# Does GaP still grow at 850 °C under P₂, or does the gallium evaporate faster than it arrives?

## Question

I want the net rate at which gallium is built into a GaP surface at high growth temperature. The conditions are:

- surface temperature: 850 °C
- pressure of $\mathrm{P_2}$ at the surface: 100 Pa
- gallium arriving at the surface: 2 × 10¹⁵ atoms cm⁻² s⁻¹
- mass of a gallium atom: 69.72 amu

I have no measured vapour data, so I use a model of GaP with two assumed parameters at this temperature. The first is the equilibrium constant of

$$\mathrm{GaP(s)\rightleftharpoons Ga(g)+\tfrac12 P_2(g)},\qquad K(T)=p_{\rm Ga}\,p_{\rm P_2}^{1/2},$$

with the assumed value $K=$ 0.01 Pa$^{3/2}$. The second is the vapour pressure of pure liquid gallium, $p_{\rm L}=$ 0.02 Pa, also assumed.

Which pressure belongs in the evaporation rate? Does the layer grow, and at what phosphorus pressure or temperature does growth stop?

## Answer

The pressure that belongs there is that of gallium over the compound, $K\,p_{\rm P_2}^{-1/2}$. With it the model layer grows, at a net 1.06 × 10¹⁵ gallium atoms cm⁻² s⁻¹. The pressure over the liquid metal gives the opposite verdict, as the following attempt shows.

**Conventions and premises.** Fluxes count gallium atoms per area and time, and the net flux $J_{\rm net}$ is positive when the solid gains gallium. The arriving flux $J_{\rm in}$ includes any atoms that the gas sends back to the surface. Every arriving gallium atom is accommodated, the evaporation coefficient is one, and gallium leaves as single atoms. The vapours are ideal, the solid is stoichiometric GaP, and its surface is in equilibrium with the $\mathrm{P_2}$ above it. $T$ is the absolute temperature, with 0 °C at 273.15 K, and $m$ the mass of a gallium atom.

### A wrong attempt

**This attempt is wrong. Its result must not be used.**

> The hot surface gives off gallium atoms, so the relevant pressure is the vapour pressure of gallium:
>
> $$p_{\rm Ga}=p_{\rm L}.\tag{W1}$$
>
> With unit evaporation coefficient, the desorbing flux is
>
> $$J_{\rm des}=\frac{p_{\rm L}}{\sqrt{2\pi m kT}},\tag{W2}$$
>
> which is 1.88 × 10¹⁶ cm⁻² s⁻¹. The net flux is
>
> $$J_{\rm net}=J_{\rm in}-\frac{p_{\rm L}}{\sqrt{2\pi m kT}},\tag{W3}$$
>
> or −1.68 × 10¹⁶ cm⁻² s⁻¹. The layer shrinks, and no phosphorus pressure can save it.

### The symptom

The phosphorus pressure has vanished from (W3). Yet the equilibrium constant ties the two vapours together: at fixed temperature, more $\mathrm{P_2}$ means less gallium vapour over the compound.

The numbers show the same contradiction. With (W1), the product $p_{\rm Ga}\,p_{\rm P_2}^{1/2}$ is 0.200 Pa$^{3/2}$, whereas the equilibrium constant requires 0.01 Pa$^{3/2}$. The attempt therefore violates the equilibrium that it needs for its evaporation rate.

### The faulty line

The faulty line is (W1). It gives gallium bound in GaP the chemical potential of gallium in its own liquid.

To see the difference, write the chemical potential of each vapour per molecule as

$$\mu_i=\mu_i^\circ(T)+kT\ln\frac{p_i}{p^\circ},$$

where $p^\circ$ is a reference pressure. Equilibrium between the compound and its vapours requires $\mu_{\rm GaP}=\mu_{\rm Ga}+\tfrac12\mu_{\rm P_2}$. Hence

$$\mu_{\rm GaP}=\mu_{\rm Ga}^\circ+\tfrac12\mu_{\rm P_2}^\circ+kT\ln\frac{K}{(p^\circ)^{3/2}}.$$

Pure liquid gallium is in equilibrium with its vapour at $p_{\rm L}$, so

$$\mu_{\rm L}=\mu_{\rm Ga}^\circ+kT\ln\frac{p_{\rm L}}{p^\circ}.$$

For the reaction $\mathrm{Ga(l)+\tfrac12P_2(g)\to GaP(s)}$, the reference terms cancel and leave

$$\Delta G=\mu_{\rm GaP}-\mu_{\rm L}-\tfrac12\mu_{\rm P_2}
=kT\ln\frac{K}{p_{\rm L}\,p_{\rm P_2}^{1/2}}.$$

In the model this is −0.290 eV per formula unit. The negative sign means that liquid gallium would turn into GaP under this phosphorus pressure. The two condensed phases are not in equilibrium, and (W1) cannot hold.

### The mended derivation

**1. Gallium pressure over the compound.** The equilibrium constant gives

$$p_{\rm Ga}=K(T)\,p_{\rm P_2}^{-1/2}.\tag{1}$$

This replaces (W1). Its value is 0.00100 Pa.

**2. Impingement from an equilibrium vapour.** Let $n=p_{\rm Ga}/kT$ be the number density of gallium atoms in that vapour. Their velocity component $v$ towards the surface has a Maxwell distribution, so the number striking the surface per area and time is

$$
\begin{aligned}
J_{\rm eq}&=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v\,e^{-mv^2/2kT}\,dv\\
&=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
=\frac{p_{\rm Ga}}{\sqrt{2\pi m kT}}.
\end{aligned}\tag{2}
$$

**3. From impingement to desorption.** At equilibrium, as many gallium atoms leave as condense. With unit coefficient all impinging atoms condense, so the emitted flux equals $J_{\rm eq}$. Under the premises, temperature and phosphorus pressure fix the state of the surface. The same emission therefore persists when the arriving gallium flux differs from its equilibrium value:

$$J_{\rm des}=\frac{K(T)\,p_{\rm P_2}^{-1/2}}{\sqrt{2\pi m kT}}.\tag{3}$$

**4. Balance.** Subtracting the loss from the supply gives

$$\boxed{J_{\rm net}=J_{\rm in}-\frac{K(T)\,p_{\rm P_2}^{-1/2}}{\sqrt{2\pi m kT}}}\tag{4}$$

For the model, $J_{\rm des}$ is 9.42 × 10¹⁴ cm⁻² s⁻¹, which is 47.1 % of the arriving gallium. The remainder is the net gain of 1.06 × 10¹⁵ cm⁻² s⁻¹.

### Where growth stops

**At fixed temperature.** Setting (4) to zero and solving for the phosphorus pressure gives

$$p_{\rm stop}=\frac{K(T)^2}{2\pi m kT\,J_{\rm in}^2}.\tag{5}$$

The model value is 22.2 Pa. Above this pressure the solid gains gallium; below it, the solid loses gallium. Equation (4) can also be written as

$$J_{\rm net}=J_{\rm in}\left(1-\sqrt{\frac{p_{\rm stop}}{p_{\rm P_2}}}\right).$$

A fourfold phosphorus pressure thus halves the desorption. With the arriving flux unchanged, the model gives:

| $p_{\rm P_2}$ (Pa) | $J_{\rm des}$ (cm⁻² s⁻¹) | $J_{\rm net}$ (cm⁻² s⁻¹) | Wrong $J_{\rm net}$ from (W3) |
|---:|---:|---:|---:|
| 25 | 1.88 × 10¹⁵ | 1.17 × 10¹⁴ | −1.68 × 10¹⁶ |
| 100 | 9.42 × 10¹⁴ | 1.06 × 10¹⁵ | −1.68 × 10¹⁶ |
| 400 | 4.71 × 10¹⁴ | 1.53 × 10¹⁵ | −1.68 × 10¹⁶ |

**At fixed phosphorus pressure.** Let $\Delta H$ be the enthalpy of the reaction that defines $K$, per formula unit. Take it as independent of temperature, with the assumed value 4.5 eV. Integrating the van 't Hoff equation, $d\ln K/dT=\Delta H/kT^2$, from the original temperature $T_0$ gives

$$K(T)=K(T_0)\exp\!\left[\frac{\Delta H}{k}\left(\frac1{T_0}-\frac1T\right)\right].$$

Equation (3) then becomes

$$J_{\rm des}(T)=J_{\rm des}(T_0)\sqrt{\frac{T_0}{T}}\,
\exp\!\left[\frac{\Delta H}{k}\left(\frac1{T_0}-\frac1T\right)\right].\tag{6}$$

Its logarithmic derivative is $\Delta H/kT^2-1/(2T)$, which is positive for $kT<2\Delta H$. In that range desorption rises with temperature and can meet a fixed supply at one temperature at most. Solving $J_{\rm des}(T)=J_{\rm in}$ gives 868.7 °C for the model at the original phosphorus pressure. This upper limit for growth lies 18.7 K above the original temperature.

### When the liquid pressure would be right

The pressures over the compound and over the liquid metal coincide when $K\,p_{\rm P_2}^{-1/2}=p_{\rm L}$, that is, at

$$p_*=\left(\frac{K}{p_{\rm L}}\right)^2.\tag{7}$$

Here $\Delta G=0$, so GaP and liquid gallium coexist, provided the liquid is treated as pure. The model gives 0.250 Pa. Below $p_*$, $\Delta G$ is positive and GaP is unstable against liquid gallium and $\mathrm{P_2}$. Equation (4) therefore applies for $p_{\rm P_2}\ge p_*$.

The stopping pressure from (5) lies above $p_*$, so at the original temperature growth stops while the compound is still stable. The same is true at the stopping temperature. The gallium pressure needed there is 0.00214 Pa, below the original $p_{\rm L}$, and the liquid's vapour pressure rises on heating because evaporation absorbs heat.

### The size of the error

Dividing (W2) by (3) and using (7) gives

$$\frac{J_{\rm des}^{\rm wrong}}{J_{\rm des}}
=\frac{p_{\rm L}\,p_{\rm P_2}^{1/2}}{K}
=\sqrt{\frac{p_{\rm P_2}}{p_*}}.\tag{8}$$

At 850 °C and 100 Pa of $\mathrm{P_2}$, the wrong attempt overestimates gallium desorption in the model by a factor of 20. It overestimates the arriving flux needed to prevent shrinkage by the same factor.

The ratio (8) appears as the gap between the two desorption fluxes when (3) and (W2) are plotted on logarithmic axes against the phosphorus pressure, with the temperature held at 850 °C, $K$ at 0.01 Pa$^{3/2}$, $p_{\rm L}$ at 0.02 Pa and the arriving flux at 2 × 10¹⁵ cm⁻² s⁻¹. The two fluxes meet at the left edge, where the pressure is $p_*$, and separate as it rises. Desorption from GaP falls below the arriving flux at $p_{\rm stop}$, whereas the flux from liquid gallium stays above it throughout.

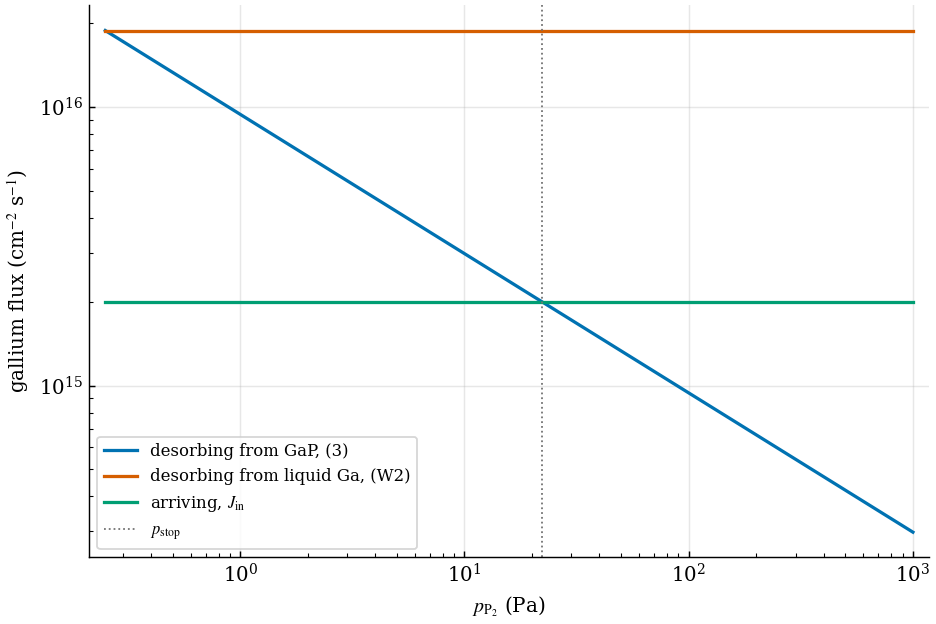

The net flux comes out too low by 1.79 × 10¹⁶ cm⁻² s⁻¹. That changes its sign: (W3) predicts −1.68 × 10¹⁶ cm⁻² s⁻¹ and a shrinking layer, whereas (4) gives 1.06 × 10¹⁵ cm⁻² s⁻¹ and a growing one.